Dear colleague,

The ground-state energy of $N$ identical particles held together by pair forces has a floor that you can compute from a two-body problem. I derive that floor below, the Hall–Post bound, and find the pair potentials for which a normalisable ground state of three or more bosons reaches it. I then evaluate it for a model of small para-hydrogen clusters, where it becomes a ceiling on the binding energy against which you can check a reading.

## Premises and statement

I use three premises.

1. There are $N\ge 2$ identical particles of mass $m$ in three dimensions. They obey the nonrelativistic Schrödinger equation without external fields. Unless I say otherwise, they are spinless bosons.
2. The potential energy is a sum over pairs of one real function $V(r)$ of the distance between the two partners.
3. $V$ is continuous and bounded below.

With positions $\mathbf r_i$, momenta $\mathbf p_i=-i\hbar\nabla_i$ and separations $\mathbf r_{ij}=\mathbf r_i-\mathbf r_j$, the Hamiltonian is

$$H=\sum_{i=1}^N\frac{\mathbf p_i^2}{2m}+\sum_{i<j}V(r_{ij}).\tag{1}$$

The second sum has $C_N=N(N-1)/2$ terms. The centre of mass $\mathbf R=\frac1N\sum_i\mathbf r_i$ carries the total momentum $\mathbf P=\sum_i\mathbf p_i$ and the mass $Nm$. Subtracting its kinetic energy leaves the internal Hamiltonian

$$H_{\rm int}=H-\frac{\mathbf P^2}{2Nm}.\tag{2}$$

An internal state is a function $\Psi$ that is unchanged when all particles are translated together, normalised over the $3(N-1)$ remaining coordinates. I define $E_N(m,V)$ as the infimum of $\langle\Psi|H_{\rm int}|\Psi\rangle$ over internal states that are symmetric under exchange and have finite kinetic and potential energy. By the Rayleigh–Ritz principle this is the bottom of the spectrum, and it is the ground-state energy whenever a normalisable ground state exists. Premise 3 makes it finite.

The two-body case fixes a convention on which the factors below depend. In $E_2(m,V)$ the first argument is the mass of **each** of the two particles. The reduced mass is $m/2$, and the internal Hamiltonian is

$$\frac{\mathbf q^2}{m}+V(r),\qquad \mathbf q=-i\hbar\nabla_{\mathbf r},\tag{3}$$

where $\mathbf r$ is the separation.

Exchange of the two particles sends $\mathbf r$ to $-\mathbf r$, so boson states are even in $\mathbf r$. This restriction does not raise the infimum. To see why, expand an arbitrary function in spherical harmonics. Since $V$ is central, the energy is a sum over partial waves, each containing the non-negative centrifugal term $\hbar^2\ell(\ell+1)/(mr^2)$. Giving the same radial function the angular momentum $\ell=0$ removes that term and changes nothing else. The infimum over all functions therefore equals the infimum over $s$ waves, and these are even. Consequently every function $\psi(\mathbf r)$ of finite energy, whatever its symmetry and norm, satisfies

$$\int d^3r\left[\frac{\hbar^2}{m}|\nabla\psi|^2+V|\psi|^2\right]\ge E_2(m,V)\int d^3r\,|\psi|^2.\tag{4}$$

The result to be proved from these premises is

$$\boxed{E_N(m,V)\ \ge\ \frac{N(N-1)}{2}\,E_2\!\left(\frac{Nm}{2},V\right)=(N-1)\,E_2\!\left(m,\frac{NV}{2}\right).}\tag{5}$$

## Step 1: the internal kinetic energy is a sum over pairs

The potential energy is already a sum over pairs, and I bring the kinetic energy into the same form. All components of all momenta commute, so their squares expand like those of ordinary vectors. Each particle belongs to $N-1$ pairs, which gives

$$\sum_{i<j}(\mathbf p_i-\mathbf p_j)^2=(N-1)\sum_i\mathbf p_i^2-2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j .$$

The square of the total momentum contains the same cross terms with the opposite sign:

$$\mathbf P^2=\sum_i\mathbf p_i^2+2\sum_{i<j}\mathbf p_i\cdot\mathbf p_j .$$

Adding the two equations cancels the cross terms and leaves

$$\sum_{i<j}(\mathbf p_i-\mathbf p_j)^2=N\sum_i\mathbf p_i^2-\mathbf P^2.\tag{6}$$

Divide by $2Nm$. The right side becomes the total kinetic energy minus that of the centre of mass, which is the kinetic part of (2). Hence

$$H_{\rm int}=\sum_{i<j}\left[\frac{(\mathbf p_i-\mathbf p_j)^2}{2Nm}+V(r_{ij})\right].\tag{7}$$

## Step 2: each term is a two-body Hamiltonian

To read a mass from a term of (7), we need the momentum conjugate to $\mathbf r_{ij}$. For one Cartesian component, $[x_i-x_j,\,p_{ix}-p_{jx}]=2i\hbar$, because each of the two particles contributes $i\hbar$. The conjugate momentum is therefore half the difference,

$$\mathbf q_{ij}=\tfrac12(\mathbf p_i-\mathbf p_j).$$

Substituting $(\mathbf p_i-\mathbf p_j)^2=4\mathbf q_{ij}^2$ in (7) gives

$$H_{\rm int}=\sum_{i<j}h_{ij},\qquad h_{ij}=\frac{2\,\mathbf q_{ij}^2}{Nm}+V(r_{ij}).\tag{8}$$

Compare this with (3). The operator $h_{ij}$ has the form of the internal Hamiltonian of two particles that interact through the original potential but have the mass $Nm/2$ each. I call this the auxiliary pair, and write its reduced mass and lowest energy as

$$\mu_N=\frac{Nm}{4},\qquad e_N=E_2\!\left(\frac{Nm}{2},V\right).\tag{9}$$

For $N=2$ the auxiliary pair is the physical pair, with $\mu_2=m/2$.

## Step 3: coordinates adapted to one pair

The operator $h_{12}$ acts on a function of all the particles, whereas (4) concerns a function of one vector. To connect the two, use the coordinates

$$\mathbf R,\qquad \mathbf r=\mathbf r_1-\mathbf r_2,\qquad \mathbf s_k=\mathbf r_k-\tfrac12(\mathbf r_1+\mathbf r_2)\quad(k=3,\dots,N).$$

This linear map is invertible. The midpoint of particles 1 and 2 is $\mathbf R-\frac1N\sum_k\mathbf s_k$, and all positions follow from that midpoint, $\mathbf r$ and the $\mathbf s_k$. Its Jacobian is a constant, which I absorb into the normalisation. By the chain rule,

$$\nabla_1=\frac1N\nabla_{\mathbf R}+\nabla_{\mathbf r}-\frac12\sum_k\nabla_{\mathbf s_k},$$

$$\nabla_2=\frac1N\nabla_{\mathbf R}-\nabla_{\mathbf r}-\frac12\sum_k\nabla_{\mathbf s_k},$$

$$\nabla_k=\frac1N\nabla_{\mathbf R}+\nabla_{\mathbf s_k}.$$

The sum of all $N$ gradients is $\nabla_{\mathbf R}$. An internal state is thus independent of $\mathbf R$ and can be written $\Psi(\mathbf r,S)$, where $S$ stands for all the $\mathbf s_k$. The difference of the first two gradients is

$$\nabla_1-\nabla_2=2\nabla_{\mathbf r},\tag{10}$$

so that $\mathbf q_{12}=-i\hbar\nabla_{\mathbf r}$ at fixed $S$. In $h_{12}$ the coordinates $S$ are neither differentiated nor multiplied by anything: they are parameters.

## Step 4: the inequality for one pair

Take any normalised internal state of finite energy and hold $S$ fixed. For almost every $S$, what remains is a function of $\mathbf r$ with finite norm and finite energy. Inequality (4), with $m$ replaced by $Nm/2$, applies to it:

$$\int d^3r\left[\frac{\hbar^2}{2\mu_N}|\nabla_{\mathbf r}\Psi|^2+V(r)|\Psi|^2\right]\ge e_N\int d^3r\,|\Psi|^2 .$$

Now integrate over $S$. The left side becomes the expectation value of $h_{12}$, and the integral on the right becomes the norm of $\Psi$, which is one. The construction of Step 3 can be made for any pair by relabelling the particles, so

$$\langle\Psi|h_{ij}|\Psi\rangle\ge e_N\qquad\text{for every pair }i<j.\tag{11}$$

Whatever the other particles do, a pair cannot contribute less than the lowest energy of the auxiliary pair.

## Step 5: summing and rescaling

The expectation value of a sum is the sum of the expectation values, whether or not the terms commute. Equations (8) and (11) therefore give

$$\langle\Psi|H_{\rm int}|\Psi\rangle=\sum_{i<j}\langle\Psi|h_{ij}|\Psi\rangle\ge C_N\,e_N.\tag{12}$$

The right side does not depend on $\Psi$. Taking the infimum over symmetric states yields $E_N(m,V)\ge C_Ne_N$, which is the inequality in (5).

For the second form in (5), take the factor $2/N$ out of the auxiliary Hamiltonian:

$$\frac{2\,\mathbf q^2}{Nm}+V=\frac2N\left[\frac{\mathbf q^2}{m}+\frac N2V\right].$$

Multiplying an operator by a positive number multiplies the bottom of its spectrum by that number. Hence

$$E_2\!\left(\frac{Nm}{2},V\right)=\frac2N\,E_2\!\left(m,\frac{NV}{2}\right),$$

and $C_N\cdot 2/N=N-1$ completes the proof of (5). You may thus solve either a heavier pair in the original potential or the original pair in a stronger potential.

If $V$ vanishes at large distance, $N$ separated particles at rest have zero energy, and $B_N=-E_N$ is the energy needed to take the cluster apart completely. The floor on $E_N$ is then a ceiling on this binding energy, $B_N\le-C_Ne_N$. In particular, if two particles of mass $m$ have no negative-energy state in the potential $NV/2$, then $N$ particles have none in the potential $V$.

## The role of exchange symmetry

Steps 1 to 5 did not use the symmetry of $\Psi$. Inequality (12) therefore holds for identical fermions as well, with $e_N$ still the unrestricted two-body infimum. If the particles carry spin and $V$ does not act on it, apply Step 4 to each spin component and add the results.

Antisymmetry gives a further inequality. Suppose that the spatial wavefunction changes sign under every exchange, as it does for fermions that are all in the same spin state. Exchanging particles 1 and 2 reverses $\mathbf r$ and leaves $S$ unchanged, so $\Psi(\mathbf r,S)$ is odd in $\mathbf r$ at each $S$. In Step 4 we may then replace $e_N$ by the infimum $e_N^{\rm odd}$ of the auxiliary problem over odd functions. The lowest energy of such fermions obeys

$$E_N^{\rm F}\ge C_N\,e_N^{\rm odd}.\tag{13}$$

## Bosons with harmonic forces reach the bound

Let $V(r)=\frac12\kappa r^2$ with $\kappa>0$. I calculate the two sides of (5) separately.

For the left side, introduce vectors $\boldsymbol\xi_\alpha=\sum_iO_{\alpha i}\mathbf r_i$, where $O$ is a real orthogonal $N\times N$ matrix whose last row has all entries equal to $1/\sqrt N$. Then $\boldsymbol\xi_N=\sqrt N\,\mathbf R$. Its conjugate momentum is $\mathbf P/\sqrt N$, so its kinetic energy is the term subtracted in (2). An orthogonal transformation preserves both the sum of the squared positions and the sum of the Laplacians. The algebra that led to (6) holds for positions too, and gives

$$\sum_{i<j}r_{ij}^2=N\sum_i\mathbf r_i^2-N^2\mathbf R^2=N\sum_{\alpha=1}^{N-1}\boldsymbol\xi_\alpha^2 .$$

The internal Hamiltonian becomes

$$H_{\rm int}=\sum_{\alpha=1}^{N-1}\left[-\frac{\hbar^2}{2m}\nabla_{\boldsymbol\xi_\alpha}^2+\frac12m\omega^2\boldsymbol\xi_\alpha^2\right],\qquad\omega=\sqrt{\frac{N\kappa}{m}} .$$

These are $N-1$ independent three-dimensional oscillators, each with lowest energy $\frac32\hbar\omega$. Their joint ground state is

$$\Psi_0\propto\exp\left(-\frac{m\omega}{2\hbar}\sum_{\alpha=1}^{N-1}\boldsymbol\xi_\alpha^2\right)=\exp\left(-\frac{m\omega}{2N\hbar}\sum_{i<j}r_{ij}^2\right).$$

The last form is symmetric under every exchange, so the state is allowed for bosons, and

$$E_N=\tfrac32(N-1)\hbar\omega.\tag{14}$$

For the right side of (5), the auxiliary pair is one oscillator with mass $\mu_N$ and spring constant $\kappa$. Its frequency is $\Omega=\sqrt{\kappa/\mu_N}=2\omega/N$, so $e_N=\frac32\hbar\Omega=3\hbar\omega/N$ and

$$C_Ne_N=\frac{N(N-1)}{2}\cdot\frac{3\hbar\omega}{N}=\tfrac32(N-1)\hbar\omega .$$

This coincides with (14). For bosons with harmonic forces, (5) is an equality at every $N$.

The lowest odd level of the auxiliary oscillator has $\ell=1$ and energy $\frac52\hbar\Omega$. For fermions in a common spin state, (13) then gives $E_N^{\rm F}\ge\frac52(N-1)\hbar\omega$. They lie above the floor (5) by at least $(N-1)\hbar\omega$, so the statement of equality needs the condition on the statistics.

## For three or more bosons, no other potential has a normalisable ground state on the floor

Let $N\ge3$, and suppose that the bosons have a normalisable ground state $\Psi$ whose energy equals $C_Ne_N$. I use the positivity and regularity theorems for Schrödinger operators. For a continuous potential that is bounded below, a normalisable ground state is nondegenerate, can be chosen strictly positive, and is continuously differentiable. The same holds for the ground state of spinless bosons.

By (8), the supposed equality reads

$$\sum_{i<j}\langle\Psi|h_{ij}-e_N|\Psi\rangle=0 .$$

Each term is non-negative by (11), so each vanishes. The inequality at fixed $S$ in Step 4 must then be an equality for almost every $S$. This means that the auxiliary pair has a ground state $\varphi(\mathbf r)$ and that $\Psi(\mathbf r,S)=\varphi(\mathbf r)\,g(S)$ with some function $g$. Being nondegenerate and positive, $\varphi$ is spherically symmetric.

Define $\mathbf F=\nabla\ln\varphi$, a continuous and odd vector field. Applying (10) to $\ln\Psi$ removes $g$, and the same argument holds for every pair:

$$(\nabla_i-\nabla_j)\ln\Psi=2\,\mathbf F(\mathbf r_{ij}).$$

Add this equation for the pairs $(1,2)$, $(2,3)$ and $(3,1)$. The left sides cancel. The separations $\mathbf x=\mathbf r_{12}$ and $\mathbf x'=\mathbf r_{23}$ can be chosen independently, and $\mathbf r_{31}=-\mathbf x-\mathbf x'$. Since $\mathbf F$ is odd, we obtain

$$\mathbf F(\mathbf x+\mathbf x')=\mathbf F(\mathbf x)+\mathbf F(\mathbf x').$$

This is Cauchy's functional equation, whose continuous solutions are linear. Spherical symmetry reduces the linear map to $\mathbf F(\mathbf r)=-b\,\mathbf r$, and normalisability requires $b>0$. Thus $\varphi\propto e^{-br^2/2}$, and the Schrödinger equation of the auxiliary pair determines the potential:

$$V(r)=e_N+\frac{\hbar^2}{2\mu_N}\frac{\nabla^2\varphi}{\varphi}=e_N+\frac{\hbar^2}{2\mu_N}\left(b^2r^2-3b\right).$$

The potential is harmonic up to a constant. For every other potential allowed by the premises, a normalisable ground state of three or more bosons lies strictly above the floor.

## The bound for a Morse potential

For your clusters I take a pair potential with a repulsive wall and an attractive well, the Morse form

$$V(r)=D\,(y^2-2y),\qquad y=e^{-a(r-r_e)},\tag{15}$$

with positive $D$, $a$ and $r_e$. It has its minimum $-D$ at $r=r_e$, vanishes at large distance and satisfies premise 3.

To keep the direction of the inequality in (5), we need $e_N$ itself or a lower estimate of it. I obtain one by completing a square. As shown above, it suffices to consider $s$ waves, $\psi=u(r)/r$, with $u$ real and vanishing at the origin and at infinity. Then $e_N$ is the infimum of $Q[u]/\int_0^\infty u^2\,dr$, where

$$Q[u]=\int_0^\infty\left[\frac{\hbar^2}{2\mu_N}u'^2+Vu^2\right]dr .$$

Define an energy $\varepsilon$ and a dimensionless well strength $\lambda_N$ by

$$\varepsilon=\frac{\hbar^2a^2}{2m},\qquad\lambda_N=\frac{\sqrt{2\mu_ND}}{\hbar a}=\frac12\sqrt{\frac{ND}{\varepsilon}}.\tag{16}$$

In these terms $V=(\hbar^2a^2/2\mu_N)\,\lambda_N^2\,(y^2-2y)$. For any smooth bounded function $W(r)$ with bounded derivative, integration by parts of the cross term $W(u^2)'$ gives

$$\int_0^\infty(u'+Wu)^2dr=\int_0^\infty\left[u'^2+(W^2-W')u^2\right]dr,\tag{17}$$

because $u$ vanishes at both ends. Choose $W=a(\sigma-\lambda_Ny)$ with a constant $\sigma$. Since $y'=-ay$,

$$W^2-W'=a^2\left[\sigma^2+\lambda_N^2y^2-(2\sigma+1)\lambda_Ny\right].$$

There are two cases.

If $\lambda_N\le\frac12$, that is $ND\le\varepsilon$, take $\sigma=0$. Then $\lambda_N\ge2\lambda_N^2$, so $(\hbar^2/2\mu_N)(W^2-W')\le V$ at every $r$. By (17), $Q[u]$ is at least the integral of a square, and $e_N\ge0$. By (5), the cluster of $N$ particles then has no state of negative energy.

If $\lambda_N>\frac12$, take $\sigma=\lambda_N-\frac12$. The terms in $y$ now reproduce the potential, and (17) becomes

$$Q[u]=\frac{\hbar^2}{2\mu_N}\int_0^\infty(u'+Wu)^2dr+\bar e_N\int_0^\infty u^2dr,\tag{18}$$

with

$$\bar e_N=-\frac{\hbar^2a^2\sigma^2}{2\mu_N}=-\left(\sqrt D-\sqrt{\varepsilon/N}\right)^2 .$$

The first integral in (18) is non-negative, so $e_N\ge\bar e_N$. Inserting this in (5) gives the ceiling

$$\boxed{B_N\le B_N^{\max}=\frac{N(N-1)}{2}\left(\sqrt D-\sqrt{\frac{\varepsilon}{N}}\right)^2\qquad(ND>\varepsilon).}\tag{19}$$

It does not contain $r_e$. Dropping the kinetic energy altogether and using $V\ge-D$ would give the ceiling $C_ND$. Equation (19) lowers that value by the factor $(1-1/2\lambda_N)^2$, where $1/2\lambda_N$ stands for $1/(2\lambda_N)$.

We can also bound what was lost in replacing $e_N$ by $\bar e_N$. The function $u_0=y^\sigma e^{-\lambda_Ny}$ solves $u_0'+Wu_0=0$, but does not vanish at the origin. Take the trial function $u=\chi u_0$, with $\chi=r/r_c$ below $r_c=r_e/2$ and $\chi=1$ above it. Then $u'+Wu=\chi'u_0$, which equals $u_0/r_c$ below $r_c$ and zero above. The norm of $u$ is at least its part beyond $r_c$, so (18) gives

$$e_N-\bar e_N\le\frac{\hbar^2}{2\mu_Nr_c^2}\,\frac{\int_0^{r_c}u_0^2\,dr}{\int_{r_c}^\infty u_0^2\,dr}.$$

The substitution $z=2\lambda_Ny$ turns both integrands into the same constant times $z^{2\sigma-1}e^{-z}$. Extending the upper integral to $z=\infty$ can but enlarge it, and therefore

$$0\le e_N-\bar e_N\le\delta_N=\frac{\hbar^2}{2\mu_Nr_c^2}\,\frac{\Gamma(2\sigma,z_c)}{\gamma(2\sigma,z_c)},\qquad z_c=2\lambda_Ne^{ar_e/2}.\tag{20}$$

Here $\Gamma$ and $\gamma$ are the upper and lower incomplete gamma functions, the integrals of $z^{2\sigma-1}e^{-z}$ above and below $z_c$.

Finally, you can read (19) backwards. A positive binding energy excludes the first case, so $\sqrt D>\sqrt{\varepsilon/N}$. Taking the square root of (19) and solving for the depth gives

$$D\ge\left(\sqrt{\frac{B_N}{C_N}}+\sqrt{\frac{\varepsilon}{N}}\right)^2.\tag{21}$$

## Numerical illustration: para-hydrogen clusters

Treat each para-H₂ molecule as a structureless, spinless boson of mass 2.016 amu. For the pair potential (15) I assume the round model parameters $D/k_B$ = 35 K, $r_e$ = 3.5 Å and $a$ = 1.6 Å⁻¹, where $k_B$ is Boltzmann's constant. The energies that follow belong to this model.

Equation (16) gives $\varepsilon/k_B$ = 30.8 K. This is less than $2D/k_B$, so $ND>\varepsilon$ for every $N\ge2$ and (19) applies.

| $N$ | Pairs $C_N$ | $\lambda_N$ | $-\bar e_N/k_B$ (K) | $B_N^{\max}/k_B$ (K) |
|---|---|---|---|---|
| 2 | 1 | 0.754 | 3.97 | 3.97 |
| 3 | 3 | 0.923 | 7.35 | 22.1 |
| 4 | 6 | 1.07 | 9.87 | 59.2 |
| 5 | 10 | 1.19 | 11.8 | 118 |
| 6 | 15 | 1.31 | 13.3 | 200 |

By (20), the last column exceeds the Hall–Post value $-C_Ne_N/k_B$ by at most $C_N\delta_N/k_B$. Among these rows that margin is largest for $N=2$, where it is 1.6 × 10⁻¹¹ K, far below the last printed digit. Since (5) is an identity for $N=2$, the first row is the binding energy of the model dimer. The other rows are ceilings, and because the Morse potential is not harmonic, a bound ground state lies strictly below its ceiling in binding energy.

For the trimer, three pairs at the bottom of the well would give $3D/k_B$ = 105 K. The Hall–Post bound keeps the fraction 0.210 of this and limits $B_3/k_B$ to 22.1 K.

Suppose now, as a made-up reading, that you find $B_3/k_B$ = 25 K for the complete breakup of the trimer into three molecules. This exceeds the ceiling, so no three-body wavefunction of the model can reproduce it. If you keep the three premises, the Morse form and the assumed value of $a$, then by (21) the reading requires a well depth $D/k_B$ of at least 37.1 K, whatever the value of $r_e$.

The plot below shows the ceilings for the trimer and the dimer as functions of the well depth, with $m$ = 2.016 amu and $a$ = 1.6 Å⁻¹ held fixed. Each is zero up to $D=\varepsilon/N$, which is $D/k_B$ = 10.3 K for the trimer and 15.4 K for the dimer, and then rises according to (19). No trimer of the model lies above its curve, which reaches the reading of 25 K only at $D/k_B$ = 37.1 K, beyond the assumed 35 K.

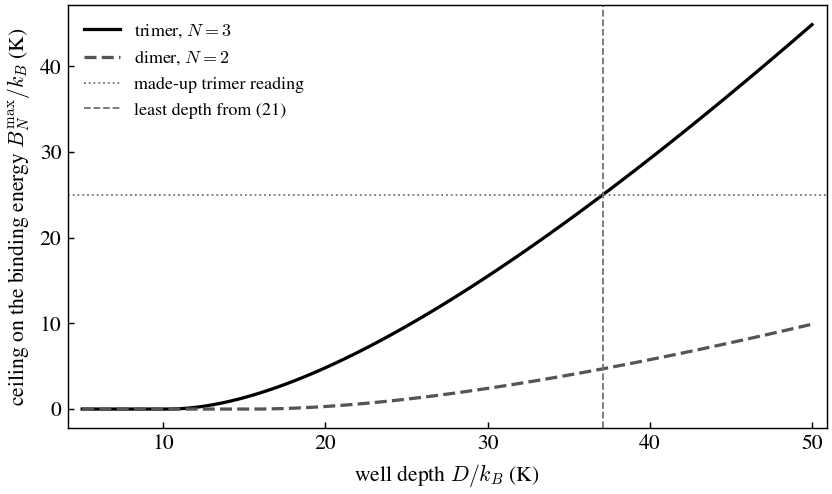

With best regards